# How far a trapped particle holds two wafers apart

Dear colleague,

A rigid particle of height $H$ between two thin plates that attract each other holds open a circular void of radius

$$R=\left(\frac{8D_sH^2}{W}\right)^{1/4},\qquad D_s=\frac{D_1D_2}{D_1+D_2}.$$

Here $D_1$ and $D_2$ are the bending rigidities of the plates and $W$ is the work of adhesion. I derive this from an energy balance, reduce it to identical wafers, and then put in a silica particle of height 1 µm between silicon wafers of thickness 725 µm.

## Premises and conventions

1. **Plates.** Each wafer is a flat, stress-free, linearly elastic plate, isotropic in its plane. Its thickness is small compared with $R$, and its deflection is small compared with its thickness. It then stores bending energy alone; transverse shear and stretching of the mid-plane are left out.
2. **Particle.** The particle sits on the axis $r=0$ and touches each wafer over a region small compared with $R$. The particle and the two faces at the contacts keep their shape, so the opening on the axis equals $H$.
3. **Void.** The void is circular and far from the wafer rim. The pressure inside equals the pressure outside, and no other load acts.
4. **Adhesion.** Opening a unit area of closed interface costs the energy $W$, and closing it returns the same energy. With surface energies $\gamma_1,\gamma_2$ and interface energy $\gamma_{12}$, this means $W=\gamma_1+\gamma_2-\gamma_{12}$. Open faces do not attract each other.

The deflection $w_i(r)$ of wafer $i$ is measured from the bonded plane and is positive away from the other wafer. On the axis $w_i(0)=\delta_i$, so

$$\delta_1+\delta_2=H.$$

I take the bonded region $r>R$ to be flat, which gives $w_i(R)=0$ and $w_i'(R)=0$. For unequal wafers this needs a proof, which follows once the deflections are known.

## Step 1: the bending energy of one plate

Let $\kappa_1,\kappa_2$ be the principal curvatures of a plate of thickness $h$, Young's modulus $E$ and Poisson ratio $\nu$. At height $z$ from the mid-plane, counted in the direction of positive deflection, the in-plane strains are $-z\kappa_1$ and $-z\kappa_2$. The stresses on planes parallel to the faces are set to zero, so the energy per unit area is

$$\int_{-h/2}^{h/2}\frac{E z^2}{2(1-\nu^2)}\left(\kappa_1^2+\kappa_2^2+2\nu\kappa_1\kappa_2\right)dz
=\frac D2\left[(\kappa_1+\kappa_2)^2-2(1-\nu)\kappa_1\kappa_2\right],$$

with

$$D=\frac{Eh^3}{12(1-\nu^2)}.$$

For an axisymmetric deflection with small slope, the curvatures are $w''$ and $w'/r$. Their product contributes

$$\int_0^R\frac{w'w''}{r}\,r\,dr=\tfrac12\left[w'(R)^2-w'(0)^2\right]=0,$$

because the slope vanishes at the edge by clamping and on the axis by symmetry. What remains is

$$U[w]=\pi D\int_0^R(\nabla^2w)^2\,r\,dr,\qquad \nabla^2w=\frac1r\,(r w')'.$$

Poisson's ratio now enters through $D$ alone.

## Step 2: the shape of least energy

For a given central deflection $\delta$ and void radius $R$, consider, with $\rho=r/R$,

$$w(r)=\delta\left(1-\rho^2+2\rho^2\ln\rho\right).$$

Its slope is

$$w'=\frac{4\delta}{R}\,\rho\ln\rho .$$

So $w(0)=\delta$, $w(R)=0$, and the slope vanishes at both ends, as required. One more differentiation gives

$$\nabla^2w=\frac{4\delta}{R^2}\,(1+2\ln\rho).$$

To show that no other admissible shape has less energy, add a smooth change $\eta(r)$ that respects the same conditions: $\eta(0)=\eta(R)=0$ and $\eta'(0)=\eta'(R)=0$. The term of $U[w+\eta]$ that is linear in $\eta$ is $2\pi D$ times

$$\int_0^R\nabla^2w\,(r\eta')'\,dr
=\left[\nabla^2w\;r\eta'\right]_0^R-\int_0^R r\,(\nabla^2w)'\,\eta'\,dr .$$

The bracket vanishes at $R$ because $\eta'(R)=0$, and on the axis because $r\ln r\to0$. In the last integral $r(\nabla^2w)'=8\delta/R^2$ is a constant, so the integral equals $(8\delta/R^2)[\eta(R)-\eta(0)]=0$. Hence

$$U[w+\eta]=U[w]+U[\eta]\ge U[w].$$

The trial shape is therefore the minimiser. The curvature diverges logarithmically on the axis, where the particle pushes, but the energy stays finite:

$$U=\frac{16\pi D\delta^2}{R^2}\int_0^1(1+2\ln\rho)^2\rho\,d\rho .$$

The three parts of the integral are $\int\rho\,d\rho=\tfrac12$, $4\int\rho\ln\rho\,d\rho=-1$ and $4\int\rho\ln^2\rho\,d\rho=1$. Their sum is $\tfrac12$, so

$$U=\frac{8\pi D\delta^2}{R^2}.$$

## Step 3: how the two wafers share the opening

The two plates together store

$$U_{12}=\frac{8\pi}{R^2}\left(D_1\delta_1^2+D_2\delta_2^2\right),\qquad \delta_2=H-\delta_1 .$$

The particle is free to move along the axis, so $\delta_1$ takes the value of least energy. Setting the derivative with respect to $\delta_1$ to zero gives $D_1\delta_1=D_2\delta_2$, and therefore

$$\delta_1=\frac{D_2H}{D_1+D_2},\qquad \delta_2=\frac{D_1H}{D_1+D_2}.$$

The second derivative is positive, so this is a minimum. The more flexible wafer takes the larger deflection. Inserting both values,

$$D_1\delta_1^2+D_2\delta_2^2=\frac{D_1D_2^2+D_2D_1^2}{(D_1+D_2)^2}H^2=D_sH^2,$$

and the elastic energy is

$$U_{12}(R)=\frac{8\pi D_sH^2}{R^2}.$$

The rigidities combine like springs in series: the particle loads both wafers with one force, and their deflections add.

**Why the bonded region stays flat.** At the edge, wafer $i$ transmits to the bonded region a radial bending moment per unit length of magnitude

$$M_i=D_iw_i''(R)=\frac{4D_i\delta_i}{R^2}$$

and a transverse force per unit length of magnitude

$$Q_i=D_i(\nabla^2w_i)'(R)=\frac{8D_i\delta_i}{R^3}.$$

Since $D_1\delta_1=D_2\delta_2$, both magnitudes agree between the wafers. The deflections point in opposite directions, so the moments cancel and so do the forces. The bonded pair, which bends as one plate, receives no net load. Its flat state is in equilibrium and stores no energy, even when $D_1\ne D_2$. This confirms the edge conditions assumed above.

## Step 4: balance with adhesion

Take the fully closed interface as the zero of adhesion energy. A void of radius $R$ then costs $\pi R^2W$. The total energy that depends on $R$ is

$$\Pi(R)=\frac{8\pi D_sH^2}{R^2}+\pi R^2W .$$

A small void bends the wafers sharply; a large one gives up much bonded area. Differentiation gives

$$\frac{d\Pi}{dR}=-\frac{16\pi D_sH^2}{R^3}+2\pi RW .$$

This vanishes at a single positive radius,

$$R^4=\frac{8D_sH^2}{W}.$$

The second derivative, $48\pi D_sH^2/R^4+2\pi W$, is positive for every $R>0$. The stationary point is therefore the global minimum: a larger void closes down to this radius and a smaller one opens up to it. This is the result stated at the start.

For identical wafers $D_1=D_2=D$, so $D_s=D/2$ and $R^4=4DH^2/W$. With the expression for $D$ from Step 1,

$$R=\left[\frac{Eh^3H^2}{3(1-\nu^2)W}\right]^{1/4}.$$

## A check at the edge of the void

You can read the same balance locally. At $r=R$ the slope is zero, so the sole curvature is $w_i''(R)=4\delta_i/R^2$. The bending energy per unit area just inside the edge, summed over both wafers, is

$$\frac12\sum_iD_i\left(\frac{4\delta_i}{R^2}\right)^2=\frac{8D_sH^2}{R^4}.$$

At equilibrium this equals $W$. It also equals the elastic energy released per unit of newly opened area, $-(2\pi R)^{-1}\,dU_{12}/dR$, so the local and global statements agree.

## What the formula tells you

**Scaling.** For identical wafers $R$ grows as $H^{1/2}$ and $h^{3/4}$, and falls as $W^{-1/4}$. Doubling the particle height doubles the void area. To halve the radius through adhesion alone, $W$ must rise by a factor of 16.

**One thin wafer.** If wafer 2 is much stiffer than wafer 1, then $D_s\to D_1$ and $R^4\to8D_1H^2/W$. Compared with two wafers that both have rigidity $D_1$, the radius is larger by the factor $2^{1/4}$, because the flexible wafer must now take the whole opening.

**Reading the adhesion.** If you know $H$ and measure $R$, the same premises give $W=8D_sH^2/R^4$. A small relative error in $R$ enters $W$ fourfold, and one in $H$ twofold.

**Load on the particle.** At fixed $R$, the force that keeps the wafers apart is

$$F=\frac{\partial U_{12}}{\partial H}=\frac{16\pi D_sH}{R^2}.$$

At equilibrium $H/R^2=\sqrt{W/(8D_s)}$, so

$$F=4\pi\sqrt{2D_sW}.$$

The height has dropped out: a smaller particle makes a smaller void but carries the same force.

**A particle that gives way.** Suppose the particle or the faces yield near the axis, and a smaller opening $H'<H$ remains. Let the energy spent there depend on $H'$ but not on $R$. Step 4 then applies with $H'$ in place of $H$, and the void radius becomes $R\sqrt{H'/H}$. Under the remaining premises, the rigid-particle radius is thus an upper bound.

## Elastic constants for a silicon wafer

The derivation needs a plate that is isotropic in its plane. A cubic crystal cut parallel to (111) meets this condition, as I now show, so I choose that orientation for both wafers.

With cubic compliances $S_{11},S_{12},S_{44}$ and $S_A=S_{11}-S_{12}-S_{44}/2$, the elastic energy density for a stress $\sigma$ is

$$e=\tfrac12\left[S_{12}(\mathrm{tr}\,\sigma)^2+\tfrac12S_{44}\,\mathrm{tr}\,\sigma^2+S_A\sum_n\sigma_{nn}^2\right],$$

where $n$ runs over the cube axes. Let the stress lie in the (111) plane, with principal values $\sigma_1,\sigma_2$ along perpendicular unit vectors $u,v$. Then $\sigma_{nn}=\sigma_1u_n^2+\sigma_2v_n^2$.

Because $u$ is normal to $[111]$, $\sum_nu_n=0$. With $\sum_nu_n^2=1$, squaring the first sum gives $u_1u_2+u_2u_3+u_3u_1=-\tfrac12$. Squaring this in turn, and using $\sum_nu_n=0$ again, gives $u_1^2u_2^2+u_2^2u_3^2+u_3^2u_1^2=\tfrac14$. Therefore

$$\sum_nu_n^4=1-2\cdot\tfrac14=\tfrac12,$$

and the same holds for $v$. The vectors $u$, $v$ and the unit normal are orthonormal, so $u_n^2+v_n^2+\tfrac13=1$. It follows that $\sum_nu_n^2v_n^2=\tfrac23-\tfrac12=\tfrac16$.

None of these sums depends on the direction of $u$ within the plane, so the plate is isotropic. Comparing $e$ with the isotropic form $\left(\sigma_1^2+\sigma_2^2-2\nu\sigma_1\sigma_2\right)/(2E)$ yields

$$\frac1E=\frac{S_{11}+S_{12}}2+\frac{S_{44}}4,\qquad
-\frac\nu E=\frac{S_{11}+5S_{12}}6-\frac{S_{44}}{12}.$$

The compliances follow from the stiffnesses by inverting the cubic elastic matrix:

$$S_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad
S_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad
S_{44}=\frac1{C_{44}}.$$

## The particle between your wafers

Take two (111) silicon wafers of thickness $h=$ 725 µm and a silica particle of height $H=$ 1 µm. The work of adhesion is an assumed model parameter, $W=$ 0.1 J/m². Silica enters through premise 2 alone, as a rigid spacer.

The compiled stiffnesses of silicon (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. They give $E=$ 169 GPa and $\nu=$ 0.262 in the (111) plane. Each wafer then has the rigidity $D=$ 5.76 N m, and $D_s=D/2=$ 2.88 N m.

The void radius is

$R=$ **3.90 mm**,

a diameter of 7.79 mm. Each wafer is lifted by $H/2=$ 0.500 µm on the axis. The ratio $R/h$ is 5.37, and $H/h$ is 0.0014; these are the two ratios on which the plate premise rests.

The load deserves your attention. The formula for $F$ gives 9.54 N. Spread over the full cross-section $\pi H^2/4$ of a spherical particle, this is a mean pressure of 1.21 × 10⁴ GPa. Linear compression of silicon along a cube axis, with no lateral strain, would require under that pressure a strain $p/C_{11}$ of 73.3, which exceeds one and so lies outside small-strain elasticity. The rigid contact is thus a constraint imposed on the model, not a property of silica on silicon.

For a contact that gives way, use the opening $H'$ that survives under load. The radius is then 3.90 mm multiplied by $\sqrt{H'/H}$. It shrinks to the wafer thickness at $H'=H(h/R)^2=$ 34.6 nm, so the plate formula requires a surviving opening well above that value.

How large a void remains if the contact gives way and only an opening $H'$ survives? The plot shows the radius from the plate formula against $H'$ for two (111) silicon wafers of thickness 725 µm, with the assumed work of adhesion of 0.1 J/m² and with values ten times smaller and ten times larger. The radius falls ever more steeply as the opening closes, and stronger adhesion both shrinks the void and moves the crossing with $R=h$, well above which the formula needs to stay, to a larger opening.

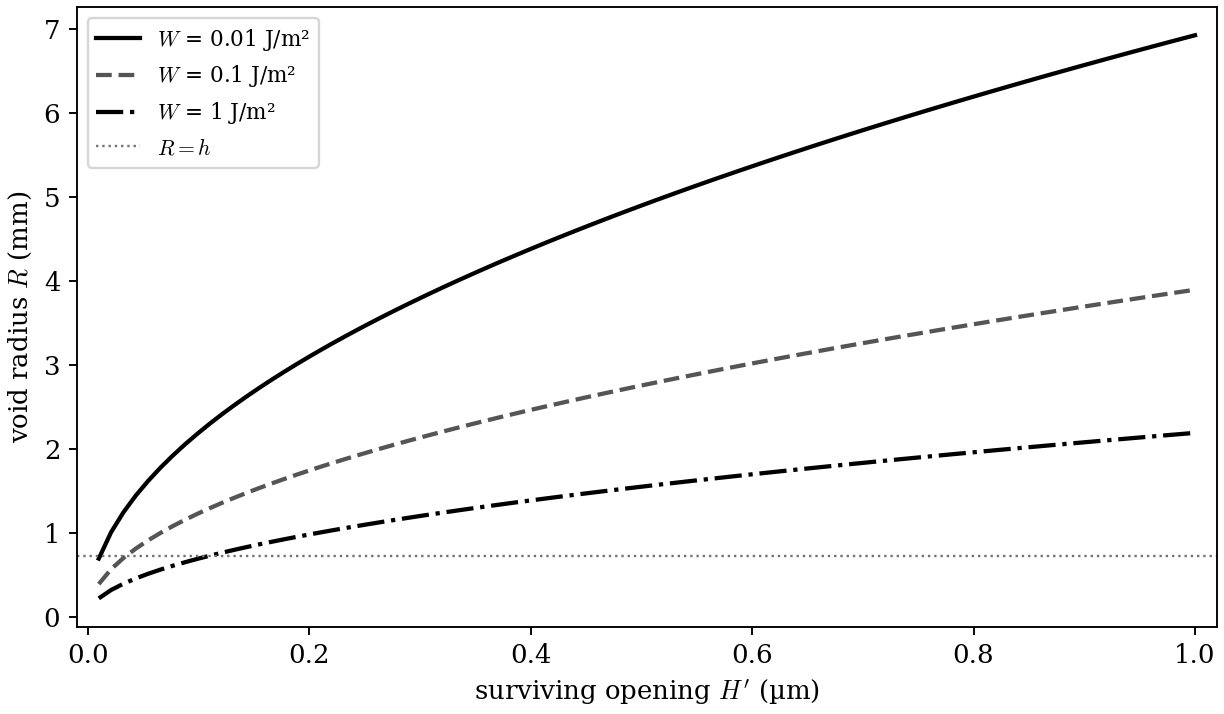

